# Appendix. Line shape and area of the damped dipole polarisability

**Premises and conventions.** Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that energies and angular frequencies share one unit and the speed of light is $c$ = 137.036. A field of frequency $\omega$ has the time dependence $e^{-i\omega t}$. The molecule has fixed nuclei and a non-degenerate ground state $|0\rangle$. It couples to the electric field through the dipole term $-\hat{\boldsymbol\mu}\cdot\mathbf E(t)$, and its response is taken to first order in the field. The molecules are randomly oriented and respond independently to the incident field. The electronic problem is posed in a finite basis, so that every sum over excited states is finite. The excitation energies $\omega_n>0$ are numbered in ascending order, and $j=x,y,z$ labels Cartesian components.

## Problem 1. Decay as a complex frequency

Find the orientationally averaged dipole response function $\chi(t)$. Then assume that every excited state loses its population at the rate $\Gamma$, that the ground state is stable, and that the coherence between the two decays exponentially at the mean of their population decay rates. Show that the damped polarisability is the undamped one evaluated at a complex frequency.

**Solution.** By the Kubo formula of first-order perturbation theory, the dipole induced along $j$ by a field along $j$ is $\int\chi_{jj}(t-t')E_j(t')\,dt'$, with

$$\chi_{jj}(t)=i\theta(t)\,\langle0|[\hat\mu_j(t),\hat\mu_j(0)]|0\rangle .$$

Here $\theta$ is the unit step and $\hat\mu_j(t)$ evolves with the unperturbed Hamiltonian. Insert the eigenstates between the two operators. The ground-state term cancels in the commutator, and state $n$ contributes $|\langle n|\hat\mu_j|0\rangle|^2$ times $i(e^{-i\omega_nt}-e^{i\omega_nt})=2\sin\omega_nt$. The orientational average is one third of the trace of the tensor:

$$\chi(t)=\theta(t)\sum_n\frac{f_n}{\omega_n}\sin\omega_nt,\qquad f_n=\frac23\,\omega_n\sum_j|\langle n|\hat\mu_j|0\rangle|^2 .\tag{1}$$

This defines the oscillator strengths $f_n\ge0$.

Each term of Eq. (1) is a coherence between $|0\rangle$ and $|n\rangle$. By the assumed decay law it acquires the factor $e^{-\gamma t}$, with

$$\gamma=\frac{\Gamma}{2}=\frac1{2\tau},\tag{2}$$

where $\tau=1/\Gamma$ is the population lifetime. The damped polarisability is the Fourier transform of the damped response function. Since $e^{-\gamma t}e^{i\omega t}=e^{izt}$ with $z=\omega+i\gamma$, it equals

$$\alpha(z)=\int_0^\infty\chi(t)\,e^{izt}\,dt .$$

For $\gamma>0$ the integrals converge, and $\int_0^\infty e^{i(z\pm\omega_n)t}dt=i/(z\pm\omega_n)$. Writing the sine as a difference of exponentials gives

$$\alpha(z)=\sum_n\frac{f_n}{2\omega_n}\left[\frac1{\omega_n-z}+\frac1{\omega_n+z}\right]=\sum_n\frac{f_n}{\omega_n^2-z^2}.\tag{3}$$

The damping enters through the argument $z$ of a function that does not itself contain $\gamma$. The first term in the bracket is called resonant and the second antiresonant. As functions of $\omega$ they have poles at $\pm\omega_n-i\gamma$, both in the lower half-plane.

## Problem 2. The same function from the density-functional response equations

In time-dependent density functional theory, take a finite set of occupied–virtual pairs $k$ of real Kohn–Sham orbitals. Let $D$ be the diagonal matrix of their energy gaps $\Delta_k>0$, and let $d_j$ be the real column vector of their transition dipoles along $j$. Let $K$ be the real symmetric coupling matrix of a local, frequency-independent Hartree-exchange-correlation kernel, and put $B=D+K$, with $B+K$ positive definite. Spin factors are absorbed in $d_j$ and $K$. For a field $Ee^{-izt}$ along $j$, the excitation and de-excitation amplitudes $X$ and $Y$ obey

$$\begin{aligned}(B-z)X+KY&=d_jE,\\ KX+(B+z)Y&=d_jE,\end{aligned}\tag{4}$$

and the induced dipole is $d_j^{\mathsf T}(X+Y)$. Show that the polarisability has the form (3), find $\sum_nf_n$, and show that the equations are non-singular for $\omega>0$ and $\gamma>0$.

**Solution.** Put $P=X+Y$ and $Q=X-Y$. The sum and the difference of Eqs. (4) are

$$(B+K)P-zQ=2d_jE,\qquad DQ=zP .$$

Eliminate $Q$ and multiply from the left by $D^{1/2}$:

$$(M-z^2)\,D^{-1/2}P=2E\,D^{1/2}d_j,\qquad M=D^{1/2}(B+K)D^{1/2}.\tag{5}$$

Form the induced dipole, divide by $E$ and average over the three directions. With $b_j=\sqrt{2/3}\,D^{1/2}d_j$ the result is

$$\alpha(z)=\sum_jb_j^{\mathsf T}(M-z^2)^{-1}b_j .\tag{6}$$

Like $B+K$, the matrix $M$ is real, symmetric and positive definite. It therefore has positive eigenvalues $\omega_n^2$ and a complete set of real orthonormal eigenvectors $v_n$. Expanding the inverse in these vectors turns Eq. (6) into Eq. (3), with $f_n=\sum_j(v_n^{\mathsf T}b_j)^2$. Completeness of the $v_n$ gives

$$\sum_nf_n=\sum_jb_j^{\mathsf T}b_j=\sum_kf_k^{(0)},\qquad f_k^{(0)}=\frac23\,\Delta_k\sum_j(d_j)_k^2 .\tag{7}$$

The kernel thus redistributes the uncoupled strengths $f_k^{(0)}$ among the lines and leaves their sum unchanged.

The matrix $M-z^2$ has the same orthonormal eigenvectors as $M$. Each of its eigenvalues $\omega_n^2-z^2$ has the imaginary part $-2\gamma\omega$, and hence a modulus of at least $2\gamma\omega$. In the spectral norm,

$$\|(M-z^2)^{-1}\|\le\frac1{2\gamma\omega}.$$

Equation (6) can therefore be evaluated at any $\omega>0$, on resonance included, by solving one linear system per direction, without finding the eigenvectors of $M$.

## Problem 3. The absorption cross section

Define the cross section $\sigma(\omega)$, for $\omega>0$, as the mean power that the field delivers to a molecule divided by the incident intensity. Express it through $\alpha(\omega+i\gamma)$ and determine its sign.

**Solution.** Write $\alpha(\omega+i\gamma)=\alpha'+i\alpha''$. The field $E_0\cos\omega t$ is the real part of $E_0e^{-i\omega t}$, so the averaged induced dipole along the field is

$$\mu(t)=E_0\,(\alpha'\cos\omega t+\alpha''\sin\omega t).$$

The power is $E\,d\mu/dt$. Over one period the term in $\alpha'$ averages to zero, and the term in $\alpha''$ averages to $\omega\alpha''E_0^2/2$. The intensity of a plane wave in vacuum is $cE_0^2/8\pi$ in the present units. The quotient is

$$\sigma(\omega)=\frac{4\pi\omega}{c}\,\mathrm{Im}\,\alpha(\omega+i\gamma).\tag{8}$$

In Eq. (3), the resonant denominator $\omega_n-\omega-i\gamma$ and the antiresonant denominator $\omega_n+\omega+i\gamma$ have imaginary parts of opposite sign. Multiplying each numerator and denominator by the conjugate of the denominator gives

$$\mathrm{Im}\,\alpha(\omega+i\gamma)=\sum_n\frac{f_n}{2\omega_n}\left[\frac{\gamma}{(\omega_n-\omega)^2+\gamma^2}-\frac{\gamma}{(\omega_n+\omega)^2+\gamma^2}\right].\tag{9}$$

Each state contributes a Lorentzian centred at $+\omega_n$ and its negative mirror image centred at $-\omega_n$, so the expression is odd in $\omega$. For $\omega>0$ we have $(\omega_n-\omega)^2<(\omega_n+\omega)^2$, and every bracket is positive. The cross section is therefore a sum $\sigma=\sum_n\sigma_n$ of non-negative lines.

## Problem 4. Position, height and width of a line

For one line with $f_n>0$, find the position and height of the maximum of $\sigma_n$ and its full width at half maximum, without assuming that $\gamma$ is small. Then compare the line with a single Lorentzian in $\omega$.

**Solution.** Introduce $\Omega_n=\sqrt{\omega_n^2+\gamma^2}$, so that

$$\omega_n^2-(\omega+i\gamma)^2=\Omega_n^2-\omega^2-2i\gamma\omega .$$

The last form of Eq. (3), inserted in Eq. (8), gives

$$\sigma_n(\omega)=\frac{8\pi f_n}{c}\,\frac{\gamma\omega^2}{(\Omega_n^2-\omega^2)^2+4\gamma^2\omega^2}.\tag{10}$$

Dividing numerator and denominator by $4\gamma^2\omega^2$ collects the frequency dependence in one variable:

$$\sigma_n=\frac{\sigma_n^{\max}}{1+u^2},\qquad u=\frac{\omega^2-\Omega_n^2}{2\gamma\omega},\qquad\sigma_n^{\max}=\frac{2\pi f_n}{c\gamma}.\tag{11}$$

The derivative $du/d\omega=(1+\Omega_n^2/\omega^2)/2\gamma$ is positive, and $u$ runs from $-\infty$ to $+\infty$ as $\omega$ runs from $0$ to $\infty$. The inverse map is the positive root of a quadratic equation:

$$\omega(u)=\gamma u+\sqrt{\gamma^2u^2+\Omega_n^2}.\tag{12}$$

The line has a single maximum, of height $\sigma_n^{\max}$, at $u=0$, that is at $\omega=\Omega_n$. The maximum lies above the excitation energy by

$$\Omega_n-\omega_n=\frac{\gamma^2}{\Omega_n+\omega_n}.\tag{13}$$

Half the height is reached at $u=\pm1$, where Eq. (12) gives

$$\omega_\pm=\sqrt{\omega_n^2+2\gamma^2}\pm\gamma,\qquad\omega_+-\omega_-=2\gamma=\Gamma .\tag{14}$$

For every $\gamma>0$ the full width at half maximum of one line equals the population decay rate.

For the comparison with a Lorentzian, note that the denominator of Eq. (10) is $|\omega_n-z|^2\,|\omega_n+z|^2$. The line then factorises as

$$\sigma_n=\frac{2\pi f_n}{c}\,\frac{\gamma}{(\omega-\omega_n)^2+\gamma^2}\;R_n(\omega),\qquad R_n=\frac{4\omega^2}{(\omega+\omega_n)^2+\gamma^2}.\tag{15}$$

The factor in front of $R_n$ is a Lorentzian centred at $\omega_n$, with the height $\sigma_n^{\max}$ and the full width $2\gamma$. With the detuning $\delta=\omega-\omega_n$, the expansion through second order in $\delta/\omega_n$ and $\gamma/\omega_n$ is

$$R_n=1+\frac{\delta}{\omega_n}-\frac{\delta^2+\gamma^2}{4\omega_n^2}+\dots$$

The line is thus Lorentzian in $\omega$ for $|\delta|\ll\omega_n$ and $\gamma\ll\omega_n$, with the leading relative correction $\delta/\omega_n$. Since $4/R_n=(1+\omega_n/\omega)^2+\gamma^2/\omega^2$ decreases with $\omega$, the factor $R_n$ increases monotonically. On any interval of positive frequencies, $|R_n-1|$ therefore takes its largest value at one of the ends.

## Problem 5. The conserved area

Integrate $\sigma_n$ between the two frequencies at which $u=-U$ and $u=+U$, with $U>0$. Deduce the area of the whole spectrum and the length of the interval that holds a fraction $q$ of the area of a line.

**Solution.** Differentiating Eq. (12) gives

$$\frac{d\omega}{du}=\gamma+\frac{\gamma^2u}{\sqrt{\gamma^2u^2+\Omega_n^2}}.$$

The second term is odd in $u$, whereas $1/(1+u^2)$ is even, so this term drops out between symmetric limits. The first term leaves

$$\int_{\omega(-U)}^{\omega(U)}\sigma_n\,d\omega=\gamma\,\sigma_n^{\max}\int_{-U}^{U}\frac{du}{1+u^2}=\frac{4\pi f_n}{c}\arctan U.\tag{16}$$

The factor $\gamma$ from the change of variable cancels the factor $1/\gamma$ in the height. As $U\to\infty$ the limits tend to $0$ and $\infty$, and $\arctan U\to\pi/2$. Hence

$$\mathcal A_n=\int_0^\infty\sigma_n\,d\omega=\frac{2\pi^2f_n}{c},\qquad\mathcal A=\int_0^\infty\sigma\,d\omega=\frac{2\pi^2}{c}\sum_nf_n .\tag{17}$$

No expansion in $\gamma$ has been made, so the area is the same for every $\gamma>0$. The proof treats each line separately and therefore also holds when the lines overlap or when each has its own damping constant. Under the premises of Problem 2, Eq. (7) shows that $\mathcal A$ is independent of the coupling matrix $K$ as well. Height, width and area of a line are connected by

$$\mathcal A_n=\frac{\pi}{2}\,\Gamma\,\sigma_n^{\max}.$$

By Eq. (12), the interval in Eq. (16) has the length $2\gamma U=U\Gamma$, and it holds the fraction $q=(2/\pi)\arctan U$ of $\mathcal A_n$. Setting $U=1$ shows that half of the area lies between the half-maximum points. A general fraction requires the length $\Gamma\tan(\pi q/2)$, which for $q$ = 0.99 is 63.7 full widths.

## Problem 6. Finite windows and the antiresonant term

Find the fraction $\Phi_n(\omega)$ of the area of a line that lies below a given frequency. Use it to obtain the high-frequency tail and the limit $\gamma\to0$. Then decide whether the area is still conserved if the antiresonant term, or the factor $\omega$ in Eq. (8), is omitted.

**Solution.** Write $\omega=\pm\omega_n+(\omega\mp\omega_n)$ in the numerators that arise from Eqs. (8) and (9). Up to a constant,

$$\int\frac{\gamma\,\omega\,d\omega}{(\omega\mp\omega_n)^2+\gamma^2}=\pm\omega_n\arctan\frac{\omega\mp\omega_n}{\gamma}+\frac\gamma2\ln\left[(\omega\mp\omega_n)^2+\gamma^2\right].\tag{18}$$

Subtract the lower-sign expression from the upper-sign one, multiply by $2\pi f_n/c\omega_n$ and divide by $\mathcal A_n$:

$$\begin{aligned}\Phi_n(\omega)={}&\frac1\pi\left[\arctan\frac{\omega-\omega_n}{\gamma}+\arctan\frac{\omega+\omega_n}{\gamma}\right]\\&+\frac{\gamma}{2\pi\omega_n}\ln\frac{(\omega-\omega_n)^2+\gamma^2}{(\omega+\omega_n)^2+\gamma^2}.\end{aligned}\tag{19}$$

This expression vanishes at $\omega=0$, so no constant has to be added. It tends to 1 as $\omega\to\infty$, in agreement with Eq. (17). A window from $\omega_{\rm lo}$ to $\omega_{\rm hi}$ holds the fraction

$$\eta=\frac{\sum_nf_n\left[\Phi_n(\omega_{\rm hi})-\Phi_n(\omega_{\rm lo})\right]}{\sum_nf_n}\tag{20}$$

of the total area.

For $\omega\gg\Omega_n$, Eq. (10) has the leading term $8\pi f_n\gamma/c\omega^2$. Integrating it from $\omega$ to infinity gives $1-\Phi_n\simeq4\gamma/\pi\omega$, so the share of the area in the far tail grows in proportion to $\gamma$.

As $\gamma\to0$ at fixed positive $\omega\ne\omega_n$, the logarithmic term of Eq. (19) vanishes. The two arctangents cancel for $\omega<\omega_n$ and add up to $\pi$ for $\omega>\omega_n$. Thus $\Phi_n$ becomes a unit step, and $\sigma_n$ tends to $\mathcal A_n$ times a Dirac delta function at $\omega_n$.

If the antiresonant term is omitted, the logarithm in the upper-sign form of Eq. (18) has nothing to cancel against. The area below $\omega$ then grows as $(2\pi f_n\gamma/c\omega_n)\ln\omega$ and diverges for every $\gamma>0$.

If the factor $\omega$ is omitted, the two Lorentzians of Eq. (9) integrate over positive frequencies to $\pi/2\pm\arctan(\omega_n/\gamma)$. Their difference gives

$$\int_0^\infty\mathrm{Im}\,\alpha(\omega+i\gamma)\,d\omega=\sum_n\frac{f_n}{\omega_n}\arctan\frac{\omega_n}{\gamma},\tag{21}$$

which decreases as $\gamma$ increases. Either omission therefore destroys the conservation of the area.

## Problem 7. The spectrum from a finite time record

By Problem 1, the dipole induced by a weak impulsive field at $t=0$, divided by the impulse and averaged over directions, is $\chi(t)$. Suppose the undamped function (1) is known up to a time $t_{\rm m}$ and is multiplied by $e^{-\gamma t}$ before the Fourier transform. Find a value of $t_{\rm m}$ that keeps the error of the cross section at or below $\epsilon\sum_n\sigma_n^{\max}$ for all $0<\omega\le\omega_{\rm hi}$, where $0<\epsilon<1$ and $\omega_{\rm hi}\ge\omega_1$.

**Solution.** The omitted part of the transform is the integral from $t_{\rm m}$ to infinity. Since $|\sin\omega_nt|\le1$ and $|e^{izt}|=e^{-\gamma t}$,

$$\left|\int_{t_{\rm m}}^\infty\chi(t)\,e^{izt}\,dt\right|\le\frac{e^{-\gamma t_{\rm m}}}{\gamma}\sum_n\frac{f_n}{\omega_n}.$$

Multiply by $4\pi\omega/c$, use $\omega_n\ge\omega_1$, and insert the heights from Eq. (11). The error of the cross section is then at most

$$\frac{2\omega}{\omega_1}\,e^{-\gamma t_{\rm m}}\sum_n\sigma_n^{\max}.$$

This bound is largest at $\omega_{\rm hi}$, so a sufficient record length is

$$t_{\rm m}=\frac1\gamma\ln\frac{2\omega_{\rm hi}}{\epsilon\,\omega_1}.\tag{22}$$

Doubling $\gamma$ halves this length. By Eqs. (11), (14) and (17), it also halves the height and doubles the width of each line, and leaves its area unchanged.

## Problem 8. A model of the oxygen K edge of H₂O

Represent the oxygen K edge of a water molecule by two pairs, each of which lifts an electron from the oxygen 1s orbital into an empty orbital. The model contains no other excitations and no ionisation continuum, and its two transition dipoles are assumed to be parallel and of the same sign. All parameters in the following table are assumed, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Gaps $\Delta_1$, $\Delta_2$ | 533 eV, 535 eV |
| Diagonal coupling $K_{11}=K_{22}$ | 1 eV |
| Off-diagonal coupling $K_{12}$ | 0.2 eV |
| Uncoupled strengths $f_1^{(0)}$, $f_2^{(0)}$ | 0.01, 0.02 |
| Core-hole width $\Gamma$ of both states | 0.16 eV |

(a) Find the energies, strengths, heights and areas of the lines. (b) For the window from 530 to 540 eV, find the departure from the Lorentzian shape and a sufficient record length for $\epsilon$ = 0.01. (c) Compare the spectrum with those obtained for $\gamma$ = 0.3 eV and $\gamma$ = 1 eV.

**Solution.** Energies are converted from atomic units with the Hartree energy $E_{\rm h}$, and cross sections with the square of the Bohr radius $a_0$. With $1\ \mathrm{Mb}=10^{-18}\ \mathrm{cm}^2$, the area per unit oscillator strength, $(2\pi^2/c)\,a_0^2E_{\rm h}$, is 109.76 Mb eV.

(a) Equation (5) gives $M_{kk}=\Delta_k^2+2\Delta_kK_{kk}$ and $M_{12}=2\sqrt{\Delta_1\Delta_2}\,K_{12}$. The eigenvalues are

$$\omega_{1,2}^2=\frac{M_{11}+M_{22}}2\mp\sqrt{\left(\frac{M_{22}-M_{11}}2\right)^2+M_{12}^2}.$$

Since $M_{22}>M_{11}$, the eigenvectors are $v_1=(\cos\varphi,-\sin\varphi)$ and $v_2=(\sin\varphi,\cos\varphi)$, with

$$\varphi=\frac12\arctan\frac{2M_{12}}{M_{22}-M_{11}},$$

which is 0.0985 rad. Along the common direction of the dipoles, the vector $b$ has the components $\sqrt{f_1^{(0)}}$ and $\sqrt{f_2^{(0)}}$, and the strengths are $f_n=(v_n^{\mathsf T}b)^2$. By Eq. (2), the core-hole width corresponds to $\gamma$ = 0.080 eV and to a lifetime of 4.11 fs. Equations (11) and (17) then give the heights and areas.

| Line | $\omega_n$ (eV) | $f_n$ | $\sigma_n^{\max}$ (Mb) | $\mathcal A_n$ (Mb eV) |
|---|---|---|---|---|
| Line 1 | 533.98 | 0.00733 | 3.20 | 0.804 |
| Line 2 | 536.02 | 0.0227 | 9.90 | 2.49 |

The coupling moves strength from the lower line to the upper one. The sum remains 0.0300, as Eq. (7) requires, and the total area is $\mathcal A$ = 3.293 Mb eV.

(b) By Eq. (13), the maximum of line 2 lies 6.0 × 10⁻⁶ eV above $\omega_2$. Evaluating $R_1$ and $R_2$ at both ends of the window gives a largest value of $|R_n-1|$ of 1.13 %. Both Lorentzians in Eq. (15) are positive, so this number also bounds the relative departure of $\sigma$ from their sum throughout the window. Equation (22) gives a sufficient record length of 43.7 fs.

(c) In the next table, $\sigma(\Omega_2)$ is the sum of both lines at the maximum of line 2. The total area is obtained by numerical integration of that sum of lines over all positive frequencies, and the window fraction $\eta$ follows from Eq. (20).

| $\gamma$ (eV) | Line width $2\gamma$ (eV) | $\sigma_2^{\max}$ (Mb) | $\sigma(\Omega_2)$ (Mb) | Total area (Mb eV) | $\eta$ (%) |
|---|---|---|---|---|---|
| 0.08 | 0.16 | 9.90 | 9.91 | 3.293 | 98.9 |
| 0.30 | 0.60 | 2.64 | 2.66 | 3.293 | 96.0 |
| 1.00 | 2.00 | 0.792 | 0.842 | 3.293 | 86.9 |

From the first row to the last, the height of line 2 falls by a factor of 12.5 and its width grows by the same factor. The total area agrees with Eq. (17) in all three rows. The window fraction falls because the broader lines place more of this fixed area outside the window.

The cross section $\sigma(\omega)$ of the model is plotted on a logarithmic scale around the two lines for the three values of $\gamma$, with the energies $\omega_n$ and strengths $f_n$ held fixed. As $\gamma$ grows, the peaks fall while the absorption between the lines and in the outer wings rises. At $\gamma$ = 1 eV the lines overlap so strongly that line 1 is only a shoulder of line 2.

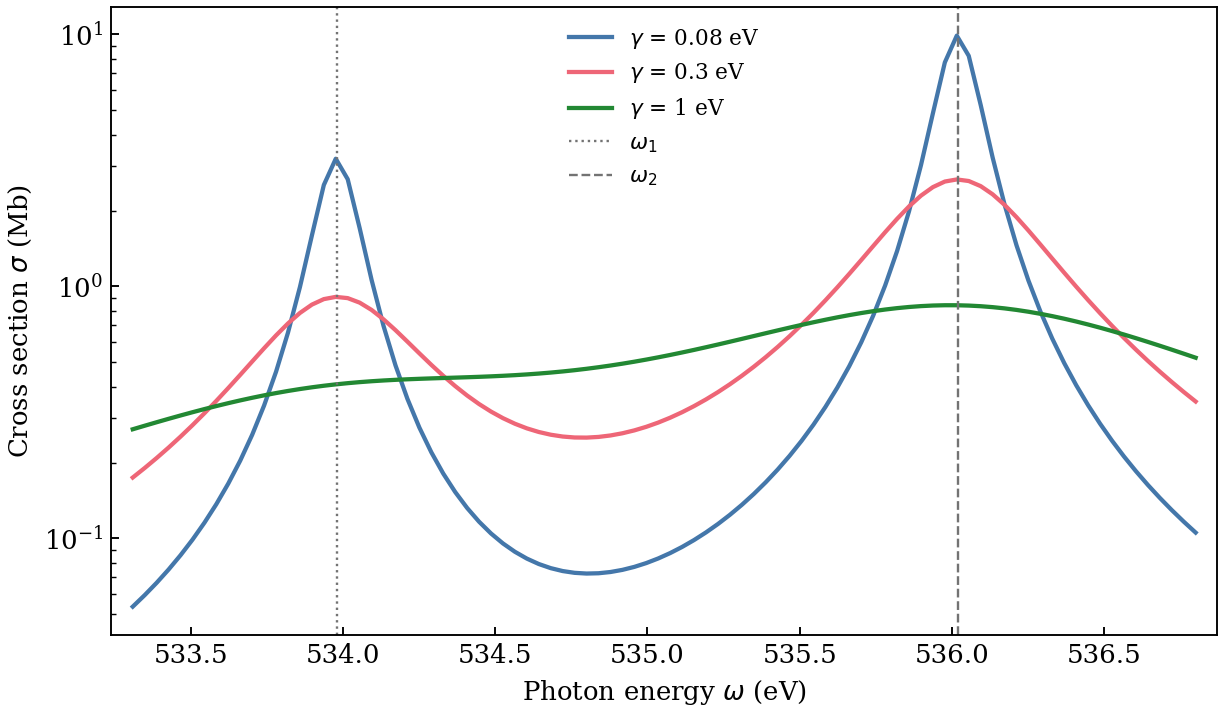

## Problem 9. Absorption by water vapour as a process gas

Water vapour is fed to an oxide-growth chamber as an ideal gas at $p$ = 100 Pa and $T$ = 400 K. An X-ray beam crosses a length $L$ = 5 cm of it. Use the model of Problem 8 with its core-hole width, and the Beer–Lambert law for monochromatic light in a uniform gas. Find the transmission at the maximum of line 2, and determine which integral of the transmission spectrum measures the amount of gas independently of the damping.

**Solution.** The column density is $\mathcal N=pL/k_{\rm B}T$, which is 9.05 × 10¹⁶ cm⁻². The transmitted fraction of the intensity is $e^{-s}$, with the optical depth $s(\omega)=\mathcal N\sigma(\omega)$. At $\omega=\Omega_2$ the optical depth is 0.897, and the transmission is 40.8 %.

The optical depth is linear in $\sigma$, so its integral over the window is $\eta\,\mathcal N\mathcal A$, which is 0.295 eV. The absorbed fraction $1-e^{-s}$ is smaller than $s$ for $s>0$, and its numerical integral over the same window is 0.249 eV. The quantity to which Eq. (17) applies is thus the negative logarithm of the transmission, and the column density follows from

$$\mathcal N=\frac1{\eta\,\mathcal A}\int_{\omega_{\rm lo}}^{\omega_{\rm hi}}s(\omega)\,d\omega .$$

In this relation the damping enters the prefactor through $\eta$. Replacing $\eta$ by 1 underestimates $\mathcal N$ by 1.1 % at the assumed core-hole width, and by 13 % for lines with $\gamma$ = 1 eV. Over all positive frequencies $\eta=1$, and

$$\int_0^\infty s(\omega)\,d\omega=\mathcal N\,\frac{2\pi^2}{c}\,(f_1+f_2).$$

For the model vapour this integral is 0.298 eV, whatever the core-hole width.